Dear Marta,

Near an axial field of 102 mT two spin levels of your NV⁻ centre come together. A transverse magnetic field then acts in first order on a resonance that it shifts in second order elsewhere, and electric field and strain can act in the same way. The problem below puts numbers to these effects.

THE PROBLEM

Treat the centre as a model: one electronic spin S = 1 at a site of symmetry C3v, with an isotropic g factor, a positive zero-field splitting D and no nuclear spins. The z axis is the threefold axis, and the xz plane is a mirror plane. The states |+1⟩, |0⟩ and |−1⟩ are the eigenstates of Sz. Spin operators are dimensionless, and all energies are divided by h, so that they are frequencies.

The electric field E and the strain act together through Π = E + σ, where σ is the strain written as an equivalent electric field. The length of the transverse part is Π⊥ = √(Πx² + Πy²).

Conditions of the exercise:

  Axial field at which |0⟩ and |−1⟩ meet when Π = 0: B₀ = 102 mT
  Applied electric field: Ex = 100 kV/cm, Ey = 0, Ez = 100 kV/cm
  Transverse magnetic field left by imperfect alignment: Bx = 0.09 mT, By = 0

Assumed parameters of the model:

  g = 2
  σx = 50 kV/cm, σy = 80 kV/cm, σz = 100 kV/cm
  d∥ = 0.5 Hz cm/V, d⊥ = 20 Hz cm/V, d′ = 10 Hz cm/V

The three constants d∥, d⊥ and d′ are defined by the Hamiltonian in step 1.

(a) Find γ = gμB/h and D.

(b) With the transverse magnetic field compensated and d′ set to zero, find the two resonance frequencies from |0⟩ at Bz = 0 and at Bz = 0.1 mT. How do they respond to small changes of Bz and Π⊥?

(c) With Π = 0 and Bz = 10 mT, how far does Bx shift each resonance?

(d) With the transverse magnetic field compensated and d′ = 0, at which axial field do the two lowest levels meet under the given Π?

(e) Now let Bx and d′ act as given. How large is the gap at the anticrossing, and what is the lowest resonance frequency 0.1 mT above it?

(f) Which transverse magnetic field closes the gap?

THE SOLUTION

1. The Hamiltonian

Time reversal changes the sign of S and leaves Π unchanged. At zero magnetic field, a term linear in Π must therefore be even in S. For spin 1, the even operators are the constant and five quadratic ones: Sz² − 2/3, S₊², S₋², {S₊,Sz} and {S₋,Sz}. Here S± = Sx ± iSy, and {A,B} = AB + BA.

A rotation by φ = 2π/3 about z multiplies S₊ by exp(iφ), and it does the same to Π₊ = Πx + iΠy. The product Π₊S₊² acquires the phase 3φ, a full turn, so it is invariant. The product Π₊{S₋,Sz} acquires no phase and is invariant too. The products Π₊S₋² and Π₊{S₊,Sz} acquire −φ and 2φ, so they drop out. The component Πz can multiply Sz² alone among the five, apart from a constant.

The mirror plane takes Πy to −Πy. Spin is an axial vector, so the same mirror takes Sx to −Sx and Sz to −Sz while Sy stays. It thus exchanges Π₊S₊² with Π₋S₋², and Π₊{S₋,Sz} with Π₋{S₊,Sz}. The sum of each pair is even under the mirror and survives. Three real constants remain:

  H/h = (D + d∥Πz) Sz² + γ(BxSx + BySy + BzSz)
        + d⊥[Πx(Sy² − Sx²) + Πy(SxSy + SySx)]
        + d′[Πx(SxSz + SzSx) + Πy(SySz + SzSy)]

The constant −2D/3 has been dropped, since it moves all levels together. The signs of d⊥ and d′ are defined by this expression.

Strain has components of the same symmetries. The sums εxx + εyy and εzz transform like Πz. The pairs (εxz, εyz) and (εxx − εyy, −2εxy) transform like (Πx, Πy). Strain therefore multiplies the same spin operators as the electric field. Symmetry leaves its strengths in the d⊥ and d′ terms independent of each other; the model assumes that one σ serves in both.

Now write Δ = D + d∥Πz and B± = Bx ± iBy. With ⟨+1|S₊|0⟩ = ⟨0|S₊|−1⟩ = √2, the diagonal elements of H/h are

  ⟨+1|H/h|+1⟩ = Δ + γBz
  ⟨0|H/h|0⟩ = 0
  ⟨−1|H/h|−1⟩ = Δ − γBz

and the couplings are

  ⟨+1|H/h|−1⟩ = −d⊥Π₊
  ⟨+1|H/h|0⟩ = (γB₋ + d′Π₋)/√2
  ⟨−1|H/h|0⟩ = (γB₊ − d′Π₊)/√2

The minus sign in the last line arises because Sz has the value −1 in |−1⟩. It decides part (f).

2. Part (a): γ and D

From the definition,

  γ = gμB/h = 27.99 GHz/T.

With Π = 0 and an axial field, |0⟩ lies at zero and |−1⟩ at D − γBz. They meet at γB₀ = D, so

  D = 27.99 GHz/T × 102 mT = 2.855 GHz.

This value belongs to the model, because it rests on the assumed g.

3. Part (b): resonances in an axial field

When B₊ = 0 and d′ = 0, both couplings to |0⟩ vanish. The state |0⟩ stays at zero energy, and the other two states form a block with diagonal elements Δ ± γBz and a coupling of magnitude d⊥Π⊥. An eigenvalue f of this block satisfies

  (f − Δ)² − (γBz)² − (d⊥Π⊥)² = 0,

which gives

  f± = Δ ± r,  r = √[(γBz)² + (d⊥Π⊥)²].

Under the stated premises no expansion was made, so the formula holds at every axial field. A negative f₋ means that the corresponding level lies below |0⟩; the resonance frequency is then |f₋|.

The components of Π are

  Πx = 100 kV/cm + 50 kV/cm = 150 kV/cm
  Πy = 80 kV/cm
  Πz = 100 kV/cm + 100 kV/cm = 200 kV/cm
  Π⊥ = 170 kV/cm

They give these frequencies:

  d∥Πz = 0.100 MHz
  d⊥Π⊥ = 3.40 MHz
  Δ = 2855.33 MHz

At Bz = 0 the root is r = d⊥Π⊥, hence

  f₊ = 2858.73 MHz,  f₋ = 2851.93 MHz.

At Bz = 0.1 mT the magnetic part is γBz = 2.80 MHz, so r = 4.40 MHz and

  f₊ = 2859.74 MHz,  f₋ = 2850.93 MHz.

The mean of the two frequencies is Δ, and it carries Πz. Their difference is 2r, and it carries Bz and Π⊥. The azimuth of Π⊥ does not enter.

The responses follow by differentiation:

  ∂f±/∂Bz = ±γ(γBz)/r
  ∂f±/∂Π⊥ = ±d⊥(d⊥Π⊥)/r

At Bz = 0 the magnetic response is zero and the electric one is ±d⊥. At 0.1 mT they are ±17.8 GHz/T and ±15.4 Hz cm/V. An axial field thus trades electric response for magnetic response.

What would d′ do here? Diagonalising the 3 × 3 matrix at 0.1 mT with d′ included, still without a transverse magnetic field, raises f₊ by 1.56 kHz and f₋ by 1.48 kHz. Both changes are below the last digit printed for the frequencies.

4. Part (c): a transverse field away from the anticrossing

Set Π = 0. The field Bx couples |0⟩ to each of |+1⟩ and |−1⟩ with strength w/√2, where w = γBx. Let w be small compared with D − γBz, and let w²/D be small compared with γBz, so that second-order perturbation theory for separate levels applies. The level shifts are

  |+1⟩:  +w²/[2(D + γBz)]
  |−1⟩:  +w²/[2(D − γBz)]
  |0⟩:   −w²/[2(D + γBz)] − w²/[2(D − γBz)] = −w²D/[D² − (γBz)²]

Subtracting the shift of |0⟩ gives the changes of the two resonances:

  δf₊ = w²(3D − γBz)/{2[D² − (γBz)²]}
  δf₋ = w²(3D + γBz)/{2[D² − (γBz)²]}

For Bx = 0.09 mT we have w = 2.52 MHz. At Bz = 10 mT we have γBz = 280 MHz, and so

  δf₊ = 3.26 kHz,  δf₋ = 3.48 kHz.

Both shifts are of order w²/D. The denominator D² − (γBz)² vanishes at γBz = D, where the premise of separate levels is lost. The two levels that meet there need a treatment of their own.

5. Part (d): the crossing under Π

Return to B₊ = 0 and d′ = 0. The lower level of the block meets |0⟩ when f₋ = 0, that is, when r = Δ. For d⊥Π⊥ < Δ this gives

  γBc = √[Δ² − (d⊥Π⊥)²].

Expanding the root to first order in (d⊥Π⊥)²/Δ² separates the two contributions:

  Bc − B₀ = d∥Πz/γ − (d⊥Π⊥)²/(2γΔ)
          = 0.00357 mT − 7.23 × 10⁻⁵ mT
          = 0.00350 mT

The axial part of Π raises the crossing field, and the transverse part lowers it by a smaller amount. The levels cross without a gap, because |0⟩ has no coupling to the other two states. The d⊥ term moves the crossing but cannot open it.

6. Part (e): the anticrossing

Now Bx and d′ act together with Π. Near γBz = Δ the states |0⟩ and |−1⟩ lie close together, while |+1⟩ lies about 2Δ above them. Keep the close pair and drop |+1⟩. The pair has the diagonal elements 0 and Δ − γBz, and its coupling is

  κ = (γB₊ − d′Π₊)/√2.

The difference of its two eigenvalues is the lowest resonance frequency:

  f = √[(γBz − Δ)² + 4|κ|²].

Its minimum lies at γBz = Δ, and the gap there is

  G = 2|κ| = √2 |γB₊ − d′Π₊|.

The gap is linear in the transverse magnetic field when Π⊥ = 0, and linear in Π⊥ when the transverse magnetic field is zero. When both are present, their relative direction matters.

The numbers, with units, are

  γBx = 2.52 MHz
  d′Πx = 1.50 MHz
  d′Πy = 0.800 MHz

The real part of γB₊ − d′Π₊ is 1.02 MHz, and its imaginary part is −0.800 MHz. The modulus is 1.30 MHz, hence

  G = √2 × 1.30 MHz = 1.83 MHz.

Each cause by itself would open a wider gap:

  Bx alone:       √2 γBx = 3.56 MHz
  d′ term alone:  √2 d′Π⊥ = 2.40 MHz

The two couplings partly cancel, because the x components of B and Π have the same sign and d′ is positive.

Compare the first of these values with part (c). The field Bx that shifts f₋ by 3.48 kHz at 10 mT opens a gap of 3.56 MHz at the anticrossing when it acts alone. The ratio is 1020. At the anticrossing, Bx corresponds to a tilt of the total field by arctan(Bx/Bz) = 0.0506 degrees.

With Bz set 0.1 mT above the anticrossing, the detuning is γBz − Δ = 2.80 MHz, and

  f = √[(2.80 MHz)² + (1.83 MHz)²] = 3.35 MHz.

The third level checks the assignment. At γBz = Δ the pair lies at ±G/2 and |+1⟩ lies at 2Δ, so two further resonances are expected at

  2Δ − G/2 = 5709.8 MHz
  2Δ + G/2 = 5711.6 MHz

Their difference is again the gap.

The dropped state can be restored by diagonalising the full 3 × 3 matrix at γBz = Δ. The separation of the two lowest levels is then 1.836 MHz, against 1.832 MHz from the pair.

7. Part (f): closing the gap

The coupling κ vanishes when γB₊ = d′Π₊. Both components of the transverse magnetic field are then fixed:

  Bx = d′Πx/γ = 0.0536 mT
  By = d′Πy/γ = 0.0286 mT

The compensating field is parallel to Π⊥ for positive d′, and in the pair model it closes the gap. In the full matrix at γBz = Δ, a separation of 3.04 kHz remains. The state |+1⟩ produces it: it is coupled to |−1⟩ by d⊥ and to |0⟩ by the sum γB₋ + d′Π₋, which does not cancel.

The smallest gap therefore does not mark a field aligned with the threefold axis. In the pair model it marks γB₊ = d′Π₊. If you align the magnet by minimising the gap, the transverse field that remains is 0.0607 mT for the parameters above. Repeating the minimisation with the transverse electric field reversed isolates the contribution of the applied electric field. The change in the compensating Bx is 2d′Ex/γ = 0.0714 mT, and it contains neither the strain nor a constant stray magnetic field.

The gap G of the pair model is plotted against Bx at By = 0, for Ex = 100 kV/cm and for the reversed field, with σx = 50 kV/cm, σy = 80 kV/cm and d′ = 10 Hz cm/V; a third curve has d′ = 0. Without d′ the gap closes at Bx = 0, whereas with d′ its minimum lies at 0.0536 mT and moves to −0.0179 mT when Ex is reversed. Both of these minima stay at 1.13 MHz, because By = 0 leaves d′Πy uncompensated.

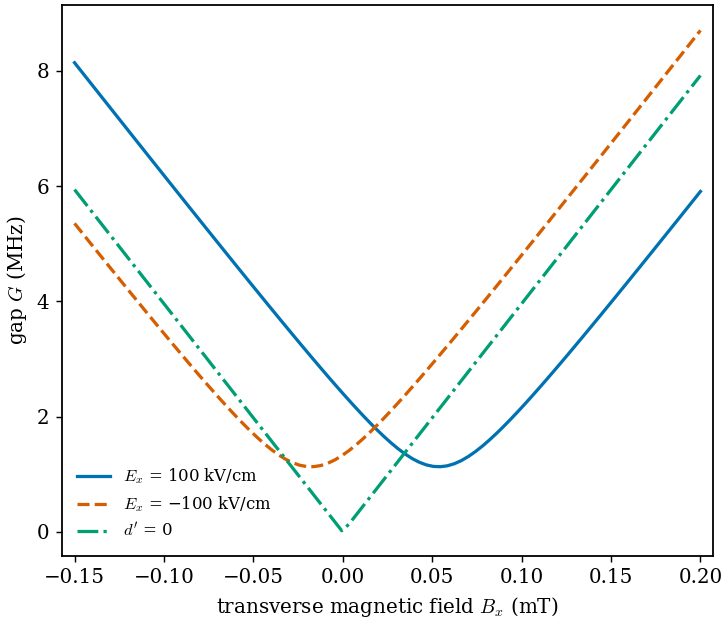

Henrik